Dear colleague,

An $\mathrm{SiO_2}$ film on Si that erodes under $\mathrm{O_2^+}$ at $r$ times the substrate rate has its interface, in a crater of final depth $D$, at

$$d_1 = D\,\frac{r t_1}{r t_1+t_2}. \tag{1}$$

Here $t_1$ is the sputtering time spent in the film and $t_2$ the time spent in the substrate. Depths are counted positive downwards from the original surface. The ratio is film over substrate, $r=v_\mathrm{f}/v_\mathrm{s}$, where $v_\mathrm{f}$ and $v_\mathrm{s}$ are the speeds at which the surface recedes in oxide and in silicon. All of $r$, $t_1$, $t_2$ and $D$ are positive. A scale that spreads $D$ evenly over the total time would give instead

$$d_0 = D\,\frac{t_1}{t_1+t_2}, \tag{2}$$

which agrees with (1) when $r=1$.

Below are two derivations. The first follows the surface through time. The second keeps the times and the crater depth fixed and follows the interface as the rate ratio changes.

## Route 1: follow the surface through time

Let $z(t)$ be the depth of the surface at time $t$, with $z(0)=0$. The rate is $v_\mathrm{f}=r v_\mathrm{s}$ until $t_1$ and $v_\mathrm{s}$ from then on. Integrating the rate gives

$$z(t)=\begin{cases} r v_\mathrm{s}\,t, & 0\le t\le t_1,\\[2pt] r v_\mathrm{s}\,t_1+v_\mathrm{s}(t-t_1), & t_1\le t\le t_1+t_2.\end{cases} \tag{3}$$

The crater measurement supplies the depth at the end of the run:

$$D=z(t_1+t_2)=v_\mathrm{s}\,(r t_1+t_2).$$

This fixes the one unknown rate,

$$v_\mathrm{s}=\frac{D}{r t_1+t_2}, \qquad v_\mathrm{f}=\frac{rD}{r t_1+t_2}. \tag{4}$$

The surface reaches the interface at $t_1$, so $d_1=z(t_1)=r v_\mathrm{s}t_1$. Inserting (4) gives (1).

The same substitution in (3) gives the whole depth scale:

$$z(t)=D\,\frac{r t}{r t_1+t_2}\quad(t\le t_1),\qquad z(t)=D\,\frac{r t_1+t-t_1}{r t_1+t_2}\quad(t\ge t_1). \tag{5}$$

The two branches meet at $t_1$, and the slope changes there from $v_\mathrm{f}$ to $v_\mathrm{s}$.

## Route 2: follow the interface as the rate ratio changes

Consider a family of imagined film–substrate pairs. Every member has the same $t_1$, the same $t_2$ and the same final depth $D$. The members differ in their rate ratio, which I write as $e^{s}$, and in their film thickness, which is whatever thickness lasts for the time $t_1$. Let $x(s)$ be the film thickness divided by $D$. Your sample is the member with $s=\ln r$.

The starting member, $s=0$, has equal rates in film and substrate. Its depth is proportional to time, so

$$x(0)=\frac{t_1}{t_1+t_2}. \tag{6}$$

Now go from $s$ to $s+\delta$ in two moves.

**Move 1.** Multiply the film rate by $e^{\delta}$ and leave the substrate rate alone. In the time $t_1$ the beam now removes a film of thickness $e^{\delta}xD$. In the time $t_2$ it removes $(1-x)D$ of substrate, as before. The crater depth becomes

$$e^{\delta}xD+(1-x)D = D\left[1+(e^{\delta}-1)x\right].$$

**Move 2.** Divide both rates by the bracket $1+(e^{\delta}-1)x$. A common factor leaves the rate ratio at $e^{s+\delta}$, and it divides both thicknesses by the bracket. The crater depth returns to $D$.

The new film fraction is therefore

$$x(s+\delta)=\frac{e^{\delta}x}{1+(e^{\delta}-1)x}.$$

Subtracting $x=x(s)$ gives

$$x(s+\delta)-x(s)=\frac{(e^{\delta}-1)\,x(1-x)}{1+(e^{\delta}-1)x}.$$

Divide by $\delta$ and let $\delta\to0$. Then $(e^{\delta}-1)/\delta\to1$ and the denominator tends to 1, so

$$\frac{dx}{ds}=x(1-x). \tag{7}$$

Both layers lose a positive thickness in every member, hence $0<x<1$ and the variables may be separated:

$$\int_{x(0)}^{x(s)}\frac{dx'}{x'(1-x')}=\ln\frac{x(s)}{1-x(s)}-\ln\frac{x(0)}{1-x(0)}=s.$$

From (6), $x(0)/[1-x(0)]=t_1/t_2$. Setting $s=\ln r$ gives

$$\frac{x}{1-x}=r\,\frac{t_1}{t_2}, \tag{8}$$

and solving for $x$,

$$x=\frac{r t_1}{r t_1+t_2}.$$

Since $d_1=xD$, this is (1) again. For $r<1$ the path runs towards negative $s$, and the same steps apply.

## What each route assumes

**Both routes** share four premises about the experiment.

- The crater floor is flat over the area that supplies the signal, and $D$ is its depth below the original surface.
- The recession of the surface equals the thickness of original material removed. Oxygen implanted by the beam produces no net change of height.
- The interface is sharp, and $t_1$ is the moment at which the receding surface crosses it.
- The ratio $r$ belongs to the same ion species, energy and angle of incidence as the run.

**Route 1** assumes one constant rate in each layer. The full scale (5) uses this premise. The interface depth (1) can do with less. Let $\bar v_\mathrm{f}$ and $\bar v_\mathrm{s}$ be the time averages of the rates over the two intervals. Then $d_1=\bar v_\mathrm{f}t_1$ and $D-d_1=\bar v_\mathrm{s}t_2$ by the definition of an average, and (1) follows with $r=\bar v_\mathrm{f}/\bar v_\mathrm{s}$.

Route 1 also shows what to do if the beam current $I(t)$ drifts while both rates stay proportional to it. Write $v_\mathrm{s}=kI(t)$ and $v_\mathrm{f}=rkI(t)$, with a constant $k$. Integration gives $d_1=rkQ_1$ and $D=k(rQ_1+Q_2)$, where $Q_1$ and $Q_2$ are the ion charges delivered in the two intervals. Hence

$$d_1=D\,\frac{rQ_1}{rQ_1+Q_2}.$$

The charges take the place of the times, and $r$ remains the ratio at equal current.

**Route 2** assumes three scaling properties.

- Equal rates give the even scale (6).
- At fixed $t_1$, a factor on the film rate is the same factor on the film thickness removed, and it leaves the substrate part unchanged.
- A factor common to both rates multiplies both thicknesses and leaves their ratio unchanged.

It also needs $t_1>0$ and $t_2>0$, so that the logarithms exist. The intermediate members of the family are mathematical: no film with an intermediate rate has to be made. If $e^s$ is read as a ratio of average rates, the three properties hold for rates that vary within a layer too. This route locates the interface. With the constant rates of Route 1, (5) also places the points inside the layers.

## A run in numbers

Take a model oxide on a model silicon substrate, with an assumed ratio $r=1.5$. The run spends $t_1=240$ s in the film and $t_2=560$ s in the substrate, and the final crater is $D=400$ nm deep. Equation (4) gives

$$v_\mathrm{s}=0.435\ \mathrm{nm/s},\qquad v_\mathrm{f}=0.652\ \mathrm{nm/s}.$$

The interface lies at $d_1=157$ nm. The even scale would put it at $d_0=120$ nm. The value of $d_1$ belongs to the model, because it rests on the assumed $r$.

Two further times, one in each layer, show how the scales differ:

| Time (s) | Position | Even scale (nm) | Two-layer scale (nm) |
|---:|:---|---:|---:|
| 120 | in the film | 60 | 78.3 |
| 240 | interface | 120 | 157 |
| 480 | in the substrate | 240 | 261 |
| 800 | crater floor | 400 | 400 |

The difference at the interface follows from subtracting (2) from (1):

$$d_1-d_0=\frac{D\,t_1t_2\,(r-1)}{(r t_1+t_2)(t_1+t_2)}.$$

Its sign is that of $r-1$. A film that erodes faster than the substrate is therefore thicker than the even scale says, and a slower one is thinner.

The rate ratio $r$ is varied in the plot, while $t_1=240$ s, $t_2=560$ s and $D=400$ nm stay as in the model run. The interface depth $d_1$ rises with $r$ and crosses the even-scale value $d_0$ at $r=1$.

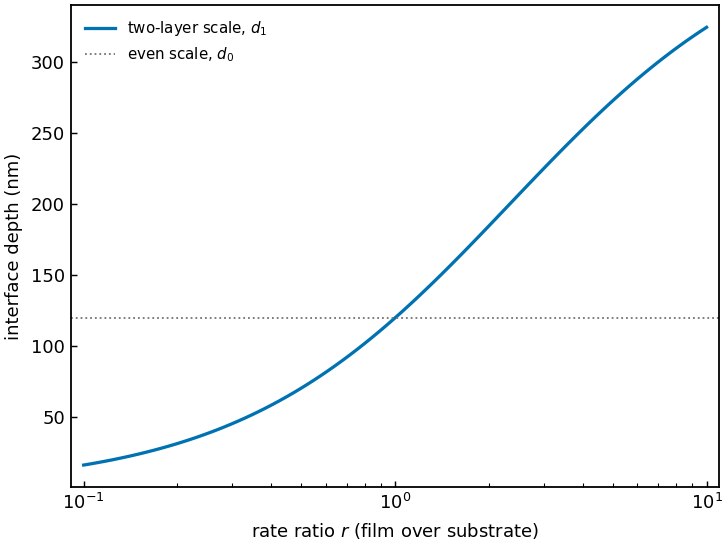

## Correcting a profile already plotted

Suppose a profile has been plotted on the even scale $z_0=Dt/(t_1+t_2)$. You can convert it without returning to the times of the individual points. In the film, (5) gives

$$z=g_\mathrm{f}\,z_0,\qquad g_\mathrm{f}=\frac{r(t_1+t_2)}{r t_1+t_2}.$$

In the substrate it is simplest to measure upwards from the crater floor:

$$D-z=g_\mathrm{s}\,(D-z_0),\qquad g_\mathrm{s}=\frac{t_1+t_2}{r t_1+t_2}.$$

For the model run, $g_\mathrm{f}=1.30$ and $g_\mathrm{s}=0.870$. Both scales agree at the original surface and at the crater floor. For $r\neq1$ their separation grows linearly through the film and shrinks linearly through the substrate, so it is largest at the interface.

The same factors correct an areal dose. Let $C(t)$ be an impurity concentration whose calibration does not depend on the depth scale. The dose in a layer is $\int C\,dz=\int C\,(dz/dt)\,dt$. Changing from the even scale to the two-layer scale multiplies $dz/dt$ by $g_\mathrm{f}$ in the film and by $g_\mathrm{s}$ in the substrate. The two doses change by these factors, whatever the shape of $C(t)$.

## What the crater cannot tell you, and how errors enter

The depth $D$ and the two times do not determine $r$. By (8), every fraction $x$ between 0 and 1 corresponds to some positive $r$:

$$r=\frac{d_1\,t_2}{(D-d_1)\,t_1}. \tag{9}$$

One crater therefore needs one further piece of information. A reference film of known thickness $d_1$, profiled with the same beam into the same substrate material, supplies it through (9). The ratio can then be used in (1) for a film of the same oxide with unknown thickness.

Equation (7) already contains the effect of an error in $r$. Since $ds=dr/r$, at fixed $D$, $t_1$ and $t_2$ and to first order,

$$\frac{\delta d_1}{d_1}=\left(1-\frac{d_1}{D}\right)\frac{\delta r}{r}.$$

The factor in brackets is the substrate's share of the crater. Stopping soon after the interface makes this share small, and the error in $r$ then has little leverage on $d_1$. In the model run, an assumed error of 5 percent in $r$ moves the interface by 4.76 nm.

An error in marking the interface works differently. It moves time from one layer to the other and leaves the total $t_1+t_2$ fixed. Replacing $t_2$ by the total minus $t_1$ in (1) and differentiating gives

$$\left.\frac{\partial d_1}{\partial t_1}\right|_{t_1+t_2}=\frac{D\,r\,(t_1+t_2)}{(r t_1+t_2)^2}=g_\mathrm{s}\,v_\mathrm{f}.$$

For $r\neq1$ the slope is not simply $v_\mathrm{f}$, because a new $t_1$ also changes the rates inferred from the crater. An assumed marking error of 4 s shifts the model interface by 2.27 nm to first order.

An error in the crater depth is the simplest of the three. At fixed $r$ and times, $d_1$ is proportional to $D$, so both carry the same relative error.

With best wishes,

Your colleague in theory